# Exponential decay of the corrugation of a summed pair potential

At fixed height above a crystalline layer, the energy of an adsorbed molecule varies along the surface with the period of the layer. For a summed 12-6 potential, each Fourier component of this variation is a sum of two modified Bessel functions with power-law prefactors, and it decays exponentially with height.

## Premises and conventions

- The layer is flat, rigid and infinite, with one atom per cell of area $A$. The atoms sit at the lattice vectors $\mathbf l$, with one atom at the origin.
- The molecule is a single spherical site at lateral position $\mathbf R$ and height $z>0$ above the plane of the nuclei.
- The energy is a sum of pair terms with well depth $\varepsilon$ and zero crossing at $r=\sigma$:

$$v(r)=4\varepsilon\left[\left(\frac{\sigma}{r}\right)^{12}-\left(\frac{\sigma}{r}\right)^{6}\right].$$

- Reciprocal vectors satisfy $e^{i\mathbf G\cdot\mathbf l}=1$ for every $\mathbf l$, and $G=|\mathbf G|$. The Fourier convention is

$$V(\mathbf R,z)=\sum_{\mathbf l}v\!\left(\sqrt{|\mathbf R-\mathbf l|^2+z^2}\right)=\sum_{\mathbf G}V_G(z)\,e^{i\mathbf G\cdot\mathbf R}.$$

## Step 1: from the lattice sum to one integral

The amplitude is the average of $V e^{-i\mathbf G\cdot\mathbf R}$ over one cell. At fixed $z>0$ the pair terms fall off at least as fast as $|\mathbf R-\mathbf l|^{-6}$, so the sum converges absolutely and uniformly over the cell, and sum and integral may be exchanged. Shifting the variable by $\mathbf l$ leaves the phase factor unchanged, because $e^{-i\mathbf G\cdot\mathbf l}=1$. The shifted cells tile the plane, so

$$V_G(z)=\frac1A\int d^2R\;v\!\left(\sqrt{R^2+z^2}\right)e^{-i\mathbf G\cdot\mathbf R}.$$

The integral now runs over the whole plane. Since $v$ depends on $R=|\mathbf R|$ alone, the amplitude depends on $\mathbf G$ through its length. What remains is the transform of an inverse power,

$$I_n=\int d^2R\;\frac{e^{-i\mathbf G\cdot\mathbf R}}{(R^2+z^2)^n},\qquad V_G=\frac{4\varepsilon}{A}\left[\sigma^{12}I_6-\sigma^6I_3\right].$$

## Step 2: the transform of an inverse power

Write the inverse power as an integral over Gaussians:

$$\frac1{(R^2+z^2)^n}=\frac1{\Gamma(n)}\int_0^\infty dt\;t^{n-1}e^{-t(R^2+z^2)}.$$

For $n>1$ the double integral converges absolutely, so the integral over $\mathbf R$ may be done first. It is a product of two one-dimensional Gaussian transforms:

$$\int d^2R\;e^{-tR^2-i\mathbf G\cdot\mathbf R}=\frac{\pi}{t}\,e^{-G^2/4t}.$$

Therefore

$$I_n=\frac{\pi}{\Gamma(n)}\int_0^\infty dt\;t^{n-2}\exp\!\left(-tz^2-\frac{G^2}{4t}\right).$$

For $G>0$, substitute $t=(G/2z)\,u$. Both terms in the exponent then carry the factor $Gz/2$, and the integral takes the form of the modified Bessel function

$$K_\mu(x)=\frac12\int_0^\infty du\;u^{\mu-1}\exp\!\left[-\frac x2\left(u+\frac1u\right)\right]$$

with $\mu=n-1$ and $x=Gz$. This gives

$$I_n=\frac{2\pi}{\Gamma(n)}\left(\frac{G}{2z}\right)^{n-1}K_{n-1}(Gz).$$

## Step 3: the amplitudes

With $\Gamma(6)=120$ and $\Gamma(3)=2$, the factors become $4/120=1/30$ and $4/2=2$:

$$\boxed{V_G(z)=\frac{2\pi\varepsilon}{A}\left[\frac{\sigma^{12}}{30}\left(\frac{G}{2z}\right)^5K_5(Gz)-2\sigma^6\left(\frac{G}{2z}\right)^2K_2(Gz)\right]}$$

For $G=0$ the integral over $t$ is a gamma function, and $I_n=\pi z^{2-2n}/(n-1)$. The laterally averaged energy is

$$V_0(z)=\frac{2\pi\varepsilon}{A}\left[\frac25\frac{\sigma^{12}}{z^{10}}-\frac{\sigma^6}{z^4}\right].$$

Its derivative is proportional to $-\sigma^{12}/z^{11}+\sigma^6/z^5$, which changes from negative to positive at $z=\sigma$. The average energy therefore has its minimum at $z=\sigma$.

## Step 4: the exponential decay

Setting $u=e^t$ in the Bessel integral and combining $t$ with $-t$ gives

$$K_\mu(x)=\int_0^\infty dt\;e^{-x\cosh t}\cosh\mu t .$$

Now put $t=w/\sqrt x$:

$$\sqrt x\,e^xK_\mu(x)=\int_0^\infty dw\;\exp\!\left[-x\left(\cosh\frac{w}{\sqrt x}-1\right)\right]\cosh\frac{\mu w}{\sqrt x}.$$

As $x\to\infty$ the integrand tends to $e^{-w^2/2}$. For $x\ge1$ it is bounded by the integrable function $e^{-w^2/2}\cosh\mu w$, because $\cosh y-1\ge y^2/2$. Dominated convergence gives

$$K_\mu(x)\to\sqrt{\frac{\pi}{2x}}\,e^{-x},$$

where the arrow means that the ratio of the two sides tends to 1.

The repulsive part of $V_G$ thus decays as $z^{-11/2}e^{-Gz}$ and the attractive part as $z^{-5/2}e^{-Gz}$. The attractive part has the slower power and sets the limit for $Gz\to\infty$ at fixed $G>0$:

$$V_G(z)\to-\frac{4\pi\varepsilon\sigma^6}{A}\left(\frac{G}{2z}\right)^2\sqrt{\frac{\pi}{2Gz}}\;e^{-Gz}.$$

The average $V_0$ has no exponential factor. At fixed $z$ the factor $e^{-Gz}$ also makes the sum over $\mathbf G$ converge absolutely, so the Fourier series reproduces the continuous function $V$.

## Step 5: one change of sign

The two terms of $V_G$ cancel when

$$\sigma^6\left(\frac{G}{2z}\right)^3\frac{K_5(Gz)}{K_2(Gz)}=60 .$$

With $x=Gz$, the left side is proportional to $q(x)=x^{-3}K_5(x)/K_2(x)$. The identity $\frac{d}{dx}\left[x^{-\mu}K_\mu\right]=-x^{-\mu}K_{\mu+1}$ gives

$$\frac{q'}{q}=\frac{K_3}{K_2}-\frac{K_6}{K_5}.$$

Hölder's inequality, applied to $K_\mu=\frac12\int_{-\infty}^{\infty}e^{\mu t-x\cosh t}dt$, shows that $\ln K_\mu$ is strictly convex in $\mu$. Hence $K_{\mu+1}/K_\mu$ grows with $\mu$, and $q'<0$. Since $q$ falls from infinity at $x\to0$ to zero at $x\to\infty$, there is exactly one crossing. Each $V_G$ with $G>0$ is positive below that height and negative above it.

## Step 6: atop and hollow sites of a triangular layer

An fcc (111) plane is a triangular lattice. Let its nearest-neighbour distance be $d$, and let $\mathbf a_1,\mathbf a_2$ have length $d$ and enclose 60°. Then

$$A=\frac{\sqrt3}{2}d^2,\qquad G_1=\frac{4\pi}{\sqrt3\,d},$$

where $G_1$ is the length of the six shortest nonzero reciprocal vectors $\pm\mathbf b_1,\ \pm\mathbf b_2,\ \pm(\mathbf b_1+\mathbf b_2)$.

The atop site is $\mathbf R=0$ and a hollow site is $\mathbf R_h=(\mathbf a_1+\mathbf a_2)/3$. For $\mathbf G=h\mathbf b_1+k\mathbf b_2$ the phase at the hollow is $2\pi(h+k)/3$. Its cosine is $1$ if $h+k$ is divisible by 3, and $-1/2$ otherwise. Each of the six shortest vectors therefore contributes $\tfrac32V_{G_1}$ to the energy difference:

$$\Delta(z)=V(0,z)-V(\mathbf R_h,z)=9V_{G_1}(z)+9V_{2G_1}(z)+\dots$$

The shell of length $\sqrt3\,G_1$ is absent because $h+k$ is divisible by 3 for all its members.

## Numerical illustration: a model of CCl₄ on Au(111)

The model replaces CCl₄ by one spherical site and the metal by a single triangular layer. Its parameters are assumed: $d=$ 0.29 nm, $\sigma=$ 0.40 nm and $\varepsilon=$ 20 meV. The results belong to this model, not to the real adsorption system.

The geometry gives $A=$ 0.0728 nm² and $G_1=$ 25.0 nm⁻¹. The energies are compared at the minimum of $V_0$, $z=\sigma$, and at a larger height:

| Height (nm) | $V_0$ (meV) | $9V_{G_1}$ (meV) |
|---|---|---|
| 0.40 | −166 | 12.2 |
| 0.50 | −101 | 0.166 |

Between the two heights the average energy shrinks in magnitude by a factor of 1.64, and the leading corrugation by a factor of 73.5. The exponential $e^{-G_1z}$ alone supplies a factor of 12.2; the rest is the change of $e^{G_1z}V_{G_1}$, which contains the power laws and the growing cancellation between repulsion and attraction.

A direct pair sum at $z=\sigma$, over atoms with both lattice indices from −20 to 20, gives $\Delta=$ 12.17 meV. The first shell gives 12.17 meV, and adding the $2G_1$ shell gives 12.17 meV.

The leading amplitude changes sign at $z=$ 0.633 nm. Below this height the first-shell term makes the atop site less favourable than the hollow; above it, the order given by this term is reversed.

The plot below shows the magnitudes of the average energy and of the leading corrugation against height, for $d=$ 0.29 nm, $\sigma=$ 0.40 nm and $\varepsilon=$ 20 meV. The average falls slowly, while the corrugation drops by orders of magnitude. The sharp dip in the corrugation is its change of sign at $z=$ 0.633 nm; beyond it the magnitude recovers briefly and then decays again.

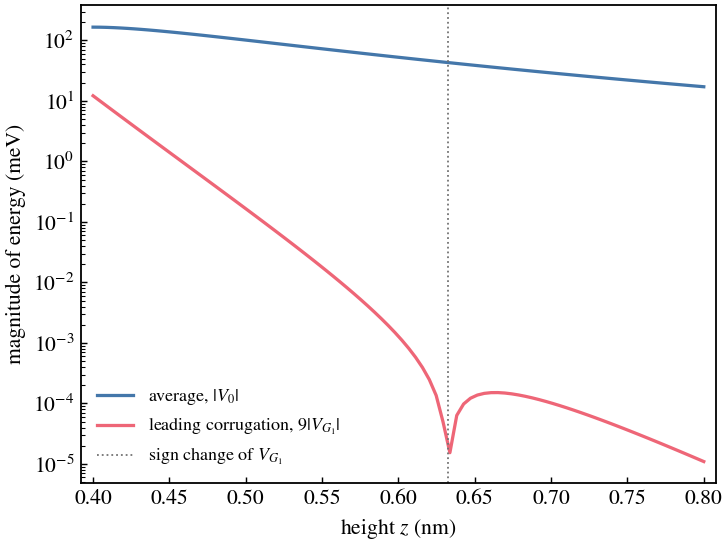

